# Recovery peaks under linear heating: shift and reaction order

I consider one population of defects, of uniform concentration $n$ in a volume $V$ at uniform temperature $T$. The sample is heated from $T_0$ at a constant rate $b>0$, and the defects recover according to

$$\frac{dn}{dt}=-K_0\,n^m\,e^{-E/k_BT},\qquad T=T_0+bt,\qquad n(0)=n_0 . \tag{1}$$

The reaction order $m\ge 1$, the activation energy $E>0$ and the prefactor $K_0$ are constant during a run. Unless I say otherwise, they are also the same for samples of different $n_0$. For $m=1$ the prefactor is a frequency, which I write as $\nu$. For $m=2$ it is a volume per unit time.

Each defect that disappears releases the same energy $\varepsilon>0$. I count released heat as positive and take the calorimeter signal to be the power $P=-\varepsilon V\,dn/dt$, with the heat-capacity baseline removed and no instrumental lag. The peak temperature $T_p$ is the temperature at which $P$ is largest. My abbreviations are

$$y=\frac{n}{n_0},\qquad x=\frac{E}{k_BT},\qquad w=\frac{k_BT^2}{E},\qquad \lambda=K_0n_0^{\,m-1},\qquad Q=\varepsilon Vn_0 .$$

Here $w=T/x$ is a temperature interval, and $\lambda$ is a frequency for every $m$. A subscript $p$ marks a value at the peak, and $x_0=E/k_BT_0$.

## Problem 1. The surviving fraction

*Find $y(T)$ for $m=1$ and for $m>1$, and find the total heat released.*

**Solution.** I divide (1) by $n_0$ and use $dT=b\,dt$:

$$\frac{dy}{dT}=-\frac{\lambda}{b}\,e^{-x}y^m,\qquad P=-Qb\,\frac{dy}{dT}=Q\lambda\,e^{-x}y^m . \tag{2}$$

The variables separate. With the temperature integral

$$I(T)=\int_{T_0}^{T}e^{-E/k_BT'}\,dT'$$

and the initial value $y(T_0)=1$, I get

$$y=e^{-\lambda I/b}\quad(m=1),\qquad y^{1-m}=1+(m-1)\frac{\lambda I}{b}\quad(m>1). \tag{3}$$

At $m=1$ the second formula reduces to $1=1$, so I may use it as an identity for all $m\ge1$.

The integrand of $I$ is positive and increasing, so $I$ grows without bound and $y$ tends to zero. The total heat is therefore $\int P\,dt=Q$, whatever the order and the heating rate. For samples of equal $\varepsilon V$, the ratio of the total heats equals the ratio of the initial concentrations.

## Problem 2. The temperature integral

*Write $I=JG$ with $J=w\,e^{-x}$. Bound $G$ and find its behaviour at large $x$.*

**Solution.** I first integrate from zero temperature. The substitution $u=E/k_BT'$, followed by $u=x+s$, gives

$$\int_0^T e^{-E/k_BT'}dT'=\frac{E}{k_B}\int_x^\infty\frac{e^{-u}}{u^2}\,du=J\,g(x),\qquad g(x)=\int_0^\infty\frac{e^{-s}\,ds}{(1+s/x)^2},$$

where I used $J=(E/k_B)\,e^{-x}/x^2$. Subtracting the part below $T_0$ leaves

$$G=g(x)-\delta,\qquad \delta=\left(\frac{T_0}{T}\right)^2e^{-(x_0-x)}\,g(x_0). \tag{4}$$

For $v>0$ the function $(1+v)^{-2}$ is less than 1, and by Taylor's theorem it lies between $1-2v$ and $1-2v+3v^2$. I put $v=s/x$ and integrate with $\int_0^\infty s^je^{-s}ds=j!$. This gives $g<1$ and

$$1-\frac2x<g(x)<1-\frac2x+\frac6{x^2}.$$

The next Taylor remainder is bounded in magnitude by $4v^3$, so $g=1-2/x+6/x^2+O(x^{-3})$. Since $I>0$ for $T>T_0$, I also have

$$0<G<1,\qquad 1-G<\frac2x+\delta . \tag{5}$$

From here on, "leading order" means the limit $1/x=k_BT/E\to0$ together with $\delta\to0$. The second condition says that the ramp starts well below the temperature in question. In this limit $G\to1$.

## Problem 3. The peak condition for any order

*Show that $P(T)$ has at most one maximum above $T_0$, and find the equation that fixes it.*

**Solution.** Since $dx/dT=-1/w$, the logarithmic derivative of the power in (2) is

$$\frac{d\ln P}{dT}=\frac1w-m\,\frac{\lambda}{b}\,e^{-x}y^{m-1}. \tag{6}$$

The first term is the growth of the Boltzmann factor, and the second is the depletion of the defects. I take out the factor $y^{m-1}/w$ and replace $y^{1-m}$ by means of (3):

$$\frac{d\ln P}{dT}=\frac{\lambda\,y^{m-1}}{b\,w}\left[\frac b\lambda-\Phi(T)\right],\qquad \Phi=mJ-(m-1)I .$$

The factor in front of the bracket is positive, so the bracket decides the sign. With a prime for $d/dT$, I have $I'=e^{-x}$ and $J'=e^{-x}(1+2/x)$, and hence

$$\Phi'=e^{-x}\left(1+\frac{2m}{x}\right)>0 . \tag{7}$$

Thus $\Phi$ rises monotonically and without bound from $\Phi(T_0)=mJ(T_0)$. If $mJ(T_0)\ge b/\lambda$, the signal falls from the start of the ramp. From now on I require $mJ(T_0)<b/\lambda$. The bracket then changes sign once, from positive to negative, and there is a single maximum, at

$$\Phi(T_p)=\frac b\lambda . \tag{8}$$

Writing $\Phi=JC$, I can put this in the form

$$\frac{bE}{k_BT_p^2}=\lambda\,C_p\,e^{-E/k_BT_p},\qquad C=1+(m-1)(1-G). \tag{9}$$

## Problem 4. First order

*Specialise (9) to $m=1$, solve for $T_p$, and find how the signal depends on $n_0$.*

**Solution.** For $m=1$ I have $C=1$ and $\lambda=\nu$. The temperature integral drops out, and without any expansion

$$\boxed{\;\frac{bE}{k_BT_p^2}=\nu\,e^{-E/k_BT_p}\;} \tag{10}$$

This is the Kissinger relation. To solve it I introduce the pure number $\Lambda=\lambda E/k_Bb$, with which (10) reads $x_p^2e^{x_p}=\Lambda$. Taking the square root and halving gives $(x_p/2)\,e^{x_p/2}=\sqrt\Lambda/2$, so that

$$T_p=\frac{E}{2k_B\,W(\sqrt\Lambda/2)} . \tag{11}$$

Here $W$ is the principal branch of the Lambert function, defined by $W(v)\,e^{W(v)}=v$.

The initial concentration appears neither in (10) nor in the first-order $y(T)$ of (3). Raising $n_0$ multiplies the whole curve $P(T)$ by a constant and leaves its maximum in place.

## Problem 5. Second order

*Specialise (9) to $m=2$. Find what replaces $\nu$, and bound the error in $T_p$ made by stopping at leading order.*

**Solution.** Now $\lambda=K_0n_0$ and $C=2-G$, so

$$\frac{bE}{k_BT_p^2}=K_0n_0\,(2-G_p)\,e^{-E/k_BT_p}. \tag{12}$$

By (5), the factor $2-G_p$ lies between 1 and $1+2k_BT_p/E+\delta_p$. At leading order, therefore,

$$\boxed{\;\frac{bE}{k_BT_p^2}\simeq K_0n_0\,e^{-E/k_BT_p}\;} \tag{13}$$

which is (10) with $\nu$ replaced by $K_0n_0$.

Let $T_L$ be the solution of (13), given by (11) with $\Lambda=K_0n_0E/k_Bb$, and let $x_L=E/k_BT_L$. The two equations read $x_L^2e^{x_L}=\Lambda$ and $x_p^2e^{x_p}=\Lambda(2-G_p)$. The logarithm of their ratio is

$$x_p-x_L+2\ln\frac{x_p}{x_L}=\ln(2-G_p).$$

The right side is positive, and the two contributions on the left, $x_p-x_L$ and the logarithm, have the same sign. Hence $0<x_p-x_L<\ln(2-G_p)<1-G_p$. With $T_L/T_p=x_p/x_L$ and (5), I obtain

$$0<\frac{T_L-T_p}{T_p}<\frac1{x_L}\left(\frac2{x_p}+\delta_p\right). \tag{14}$$

The leading-order formula places the peak too high. Apart from the term in $\delta_p$, its relative error in temperature is of second order in $k_BT_p/E$, although the correction to the prefactor is of first order.

## Problem 6. The shifts, and how to read them

*Find how $T_p$ moves with $b$ and with $n_0$. Construct estimates of $E$ and $m$ from peak temperatures and total heats.*

**Solution.** The function $\Phi$ contains neither $b$ nor $n_0$. By (8), at fixed $E$, $m$ and $T_0$ the peak depends on them through the single combination $b/K_0n_0^{m-1}$. Differentiating (8) gives

$$\Phi'(T_p)\,dT_p=\Phi(T_p)\,\bigl[d\ln b-(m-1)\,d\ln n_0\bigr].$$

With (7) and $\Phi=wCe^{-x}$, the two shifts are

$$S\equiv\frac{\partial T_p}{\partial\ln b}=\frac{w_pC_p}{1+2m/x_p}>0,\qquad \frac{\partial T_p}{\partial\ln n_0}=-(m-1)\,S . \tag{15}$$

Faster heating moves the peak up for every $m\ge1$. A higher initial concentration leaves a first-order peak where it is and moves the peak down for every $m>1$. For $m=2$, multiplying $n_0$ by some factor has the same effect on $T_p$ as dividing $b$ by that factor. At leading order $S\simeq k_BT_p^2/E$.

To estimate $E$, I take the logarithm of (9):

$$\ln\frac{b}{T_p^2}=\ln\frac{k_B\lambda C_p}{E}-\frac{E}{k_BT_p}. \tag{16}$$

I define the apparent energy $E_a$ as $-k_B$ times the slope of $\ln(b/T_p^2)$ against $1/T_p$ at fixed $n_0$. This is $E_a=k_BT_p^2\,(1/S-2/T_p)$, and (15) turns it into

$$\frac{E_a}{E}=\frac{1+2m/x_p}{C_p}-\frac2{x_p}. \tag{17}$$

For $m=1$ the right side equals 1. For $m=2$ and $\delta_p\to0$, Problem 2 gives $C_p=2-g=1+2/x_p-6/x_p^2+O(x_p^{-3})$. The terms in $1/x_p$ then cancel in (17), leaving $E_a/E=1+2/x_p^2+O(x_p^{-3})$. At leading order, a series of heating rates thus returns $E$ for both orders and does not tell them apart.

To estimate $m$, I compare two samples of equal $\varepsilon V$ and different $n_0$ at the same $b$, with peaks $T_\alpha,T_\beta$ and total heats $Q_\alpha,Q_\beta$. I subtract their equations (16) and use $\lambda_\beta/\lambda_\alpha=(Q_\beta/Q_\alpha)^{m-1}$. At leading order $C_p\to1$ and $E_a\to E$, which gives the estimate

$$m_{\rm shift}=1+\frac{2\ln(T_\alpha/T_\beta)+(E_a/k_B)\,(1/T_\beta-1/T_\alpha)}{\ln(Q_\beta/Q_\alpha)} . \tag{18}$$

Neither $\varepsilon$ nor the absolute concentration enters it. What (18) measures is one plus the exponent with which $\lambda$ grows with $n_0$. Identifying it with the order uses the premise that $K_0$ is the same in both samples.

## Problem 7. The order from a single curve

*Find the fraction of the heat still to be released at the peak, the peak height, and the leading-order line shapes for $m=1$ and $m=2$.*

**Solution.** The heat released above a temperature $T$ is $Qy(T)$, so the fraction in question is $y_p$. By (8), $\lambda I_p/b=G_p/C_p$. Inserting this in (3) gives

$$y_p=e^{-G_p}\quad(m=1),\qquad y_p=1-\frac{G_p}{2}\quad(m=2). \tag{19}$$

The leading-order values are $1/e$ and $1/2$. Since $G_p<1$, a second-order peak has $y_p>1/2$. A first-order peak has $y_p<1/2$ provided $G_p>\ln2$. Under that condition, dividing the area of one curve at its maximum distinguishes the two orders.

Setting (6) to zero gives $\lambda e^{-x_p}y_p^{m-1}=b/(m\,w_p)$. For $m=2$ this says that the frequency standing in place of $\nu$ is $2K_0n_p$, and it becomes $K_0n_0$ at leading order because half of the defects are left at the peak. The same relation, inserted in (2), gives the height

$$P_p=\frac{Q\,b\,y_p}{m\,w_p}. \tag{20}$$

For the shape I put $T=T_p+zw_p$. Then $x-x_p=-z/(1+z/x_p)$, which tends to $-z$ at leading order for fixed $z$. In the same limit $T/T_p$, $G$ and $C_p$ tend to 1, so $\lambda I/b=I(T)/\Phi(T_p)\to e^z$. Equations (3) and (2) become

$$y=\exp(-e^z),\qquad \frac{Pw_p}{Qb}=e^z\exp(-e^z)\qquad(m=1),$$

$$y=\frac1{1+e^z},\qquad \frac{Pw_p}{Qb}=\frac1{4\cosh^2(z/2)}\qquad(m=2).$$

The first curve falls to half its height at $z=$ −1.46 and $z=$ 0.985. It is broader on the cold side, and its full width at half maximum is 2.45 times $w_p$. The second curve is symmetric, and its full width is $w_p$ times $4\,\mathrm{arcosh}\sqrt2=$ 3.53.

## Problem 8. Calorimetry of a self-implanted silicon layer

*Model three silicon samples implanted with silicon ions to increasing doses. Compute the recovery peaks for loss to sinks and for pair recombination, and decide which readings identify the mechanism.*

**The model.** I assume a uniformly damaged layer of thickness 2000 nm and area 0.5 cm². The assumed initial concentrations of the three samples are 2.0 × 10¹⁸, 1.0 × 10¹⁹ and 5.0 × 10¹⁹ cm⁻³. Each recovery event releases an assumed energy $\varepsilon=$ 5 eV. The ramp starts at $T_0=$ 300 K and runs at $b=$ 0.5 K/s.

One defect species is mobile. It makes uncorrelated jumps in three dimensions, of assumed length $\ell=$ 0.25 nm, over an assumed barrier $E=$ 1.2 eV. I take its total jump rate to be $\nu_De^{-x}$, with $\nu_D=k_B\Theta/2\pi\hbar$ and the compiled Debye temperature of silicon, $\Theta=$ 645 K (Råsander 2015). Its diffusivity is then $D=\ell^2\nu_De^{-x}/6$.

The mobile defect is captured on contact by immobile partners, at an assumed radius $R=$ 0.5 nm. I treat the partners as dilute and randomly placed, with no long-range force and with steady-state diffusion around each. Smoluchowski's rate coefficient $4\pi RD=\kappa e^{-x}$ then applies, with $\kappa=2\pi R\,\ell^2\nu_D/3$. I compare three mechanisms:

- **A.** The partners are sinks that are not used up, at an assumed concentration $N_s=$ 1.0 × 10¹⁹ cm⁻³ in every sample. Then $m=1$ and $\nu=\kappa N_s$.
- **B.** Interstitials and vacancies, present in equal numbers, annihilate in pairs, and $n$ is the concentration of either kind. Then $m=2$ and $K_0=\kappa$.
- **C.** The partners are sinks that are not used up, but the implant creates them, and I assume $N_s=n_0$. Then $m=1$ within each run, while $\nu=\kappa n_0$ differs between samples.

All the results below belong to this model and its assumed parameters.

**Solution.** The constants are $\nu_D=$ 1.34 × 10¹³ s⁻¹ and $\kappa=$ 8.80 × 10⁻¹⁰ cm³/s. In the middle sample all three mechanisms have the same $\lambda$, namely 8.80 × 10⁹ s⁻¹. The condition $mJ(T_0)<b/\lambda$ holds in every run. I use (11) for A and C, solve (12) with the $G$ of (4) for B, and take $y_p$ from (19).

| $n_0$ (cm⁻³) | $Q$ (J) | $T_p$, A (K) | $T_p$, B (K) | $T_p$, C (K) | $y_p$, B | $y_p$, C |
|---|---|---|---|---|---|---|
| 2.0 × 10¹⁸ | 1.60 × 10⁻⁴ | 524.1 | 553.9 | 555.3 | 0.536 | 0.395 |
| 1.0 × 10¹⁹ | 8.01 × 10⁻⁴ | 524.1 | 522.9 | 524.1 | 0.534 | 0.394 |
| 5.0 × 10¹⁹ | 0.00401 | 524.1 | 495.0 | 496.1 | 0.532 | 0.392 |

From the lowest dose to the highest, the peak of A stays fixed and that of B moves down by 58.8 K. At the middle sample, (15) gives B the local slope $\partial T_p/\partial\ln n_0=$ -18.2 K.

The peak temperatures of C are also the leading-order values $T_L$ for B, because both solve (13). For B in the middle sample I find $x_p=$ 26.6, $\delta_p=$ 8.1 × 10⁻¹⁰ and $2-G_p=$ 1.068. The leading-order peak lies 1.20 K too high, within the bound of 1.48 K set by (14).

*Activation energy.* I run the middle sample, for which A and C coincide, at two further heating rates.

| $b$ (K/s) | $T_p$, A and C (K) | $T_p$, B (K) |
|---|---|---|
| 0.2 | 507.8 | 506.7 |
| 2 | 550.7 | 549.4 |

The slope of $\ln(b/T_p^2)$ against $1/T_p$ between these runs, taken with unrounded temperatures, gives $E_a=$ 1.2000 eV for A and C and 1.2026 eV for B. The local formula (17) gives 1.2026 eV for B at the original heating rate. Each value is within one percent of the barrier I put in.

*Order from the shift.* I apply (18) to the lowest and highest doses, using these apparent energies. Mechanism A has no shift, so $m_{\rm shift}=1$. Mechanism B gives 2.000, and mechanism C gives 2.000. C is a first-order process that returns the value for second order, because its prefactor is proportional to $n_0$ and so breaks the premise under which (18) measures the order.

*Order from the shape.* For the middle sample I take the heights from (20) and find the widths from the full curves (2) and (3).

| Quantity | A and C | B |
|---|---|---|
| Fraction $y_p$ | 0.394 | 0.534 |
| Peak power (W) | 8.00 × 10⁻⁶ | 5.45 × 10⁻⁶ |
| Full width at half maximum (K) | 45.9 | 64.6 |
| Leading-order width (K) | 48.2 | 69.2 |

At equal total heat, the second-order peak is lower and wider. In all three samples $y_p$ is above $1/2$ for B and below $1/2$ for A and C.

The peak of B moves down from 553.9 K to 495.0 K between the low and the high dose, while the taller, narrower peak of A stays at 524.1 K. I plot the signal from (2) and (3) at $b=$ 0.5 K/s as $P/Qb$, so that every curve has unit area. At the middle dose, where C coincides with A, the first- and second-order peaks lie at nearly the same temperature and it is their shape that tells them apart.

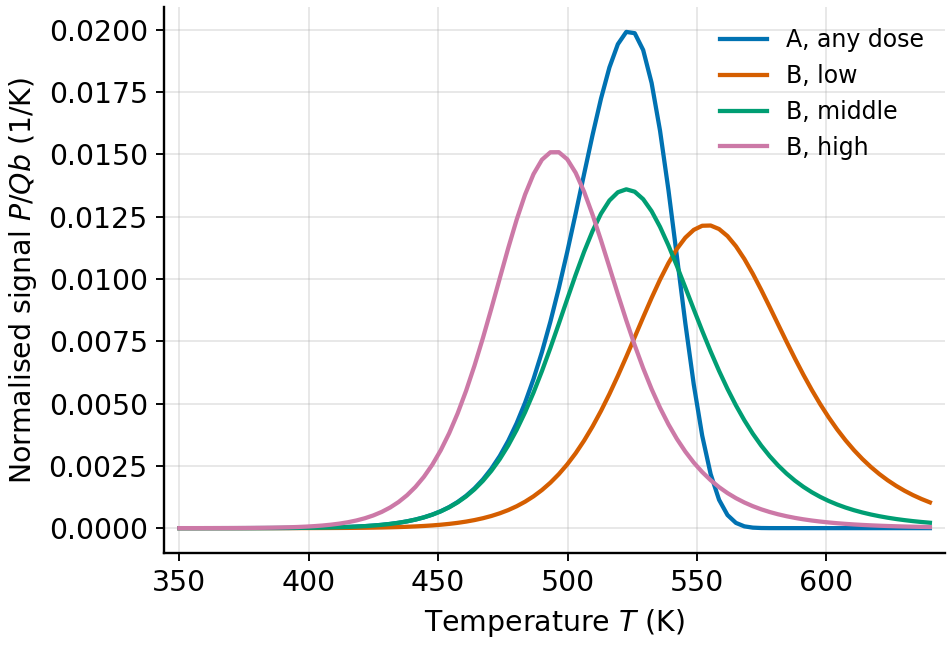

The two readings together separate the three mechanisms. A peak that stays in place as the stored heat rises is first-order loss to a fixed set of sinks, A. A peak that moves down and releases less than half of its heat above $T_p$ is first-order loss to sinks made by the implant, C. A peak that moves down and releases more than half of its heat above $T_p$ is second-order recombination, B, whose position obeys (12) and, at leading order, the Kissinger relation with $\nu$ replaced by $K_0n_0$.